# Choosing an oxidation time for silicon with (111) and (100) faces

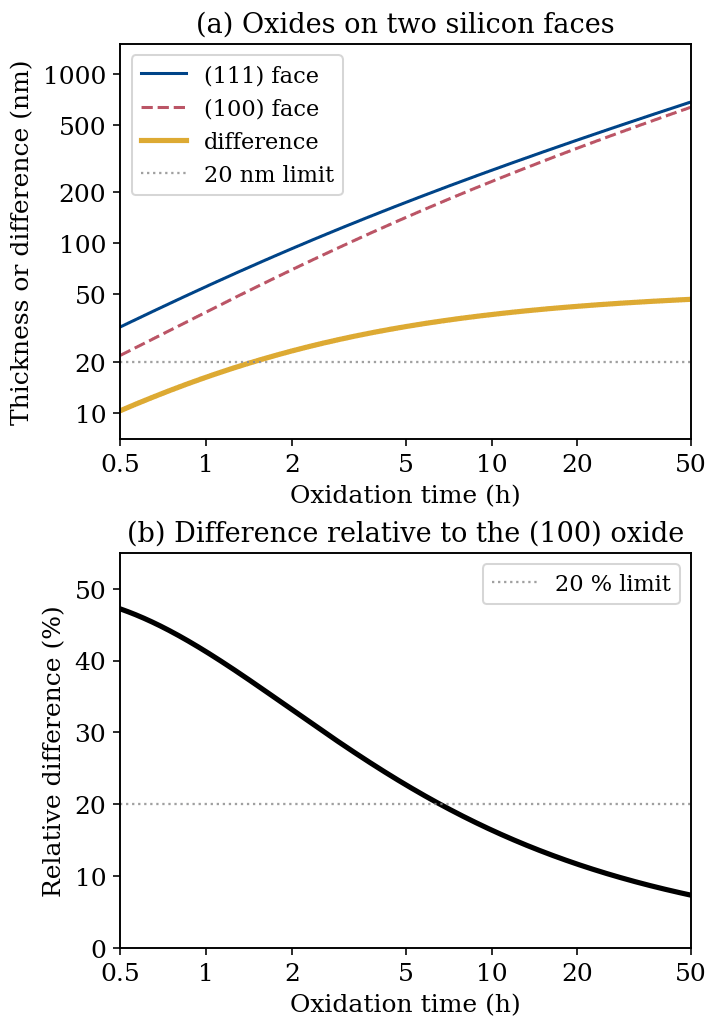

**Figure 1.** Deal–Grove model of dry oxidation near 1000 °C, with rough parameters and 2 nm of initial oxide. The interface reaction is 1.7 times slower on (100); oxygen diffusion through the oxide is the same on both faces. (a) Thicknesses and their difference. (b) Difference as a percentage of the (100) thickness.

When both faces are oxidised together for half an hour or more, the choice of time depends on how the tolerance is stated. For a mismatch below 20 nm, the run must end before the yellow curve meets the dotted line in (a). For a mismatch below 20 %, it must continue beyond the crossing in (b), just under 7 h. At that later time the dashed curve reads about 175 nm, so 20 % already means 35 nm. No such run meets both limits.

The percentage falls because diffusion, common to both faces, increasingly controls growth, while the lead gained by (111) persists. A thin oxide with a tolerance in nanometres therefore calls for a short run, and a thick one with a percentage tolerance for a long run. The short limit needs a trial oxidation: real thin oxides grow faster in dry oxygen than this model allows.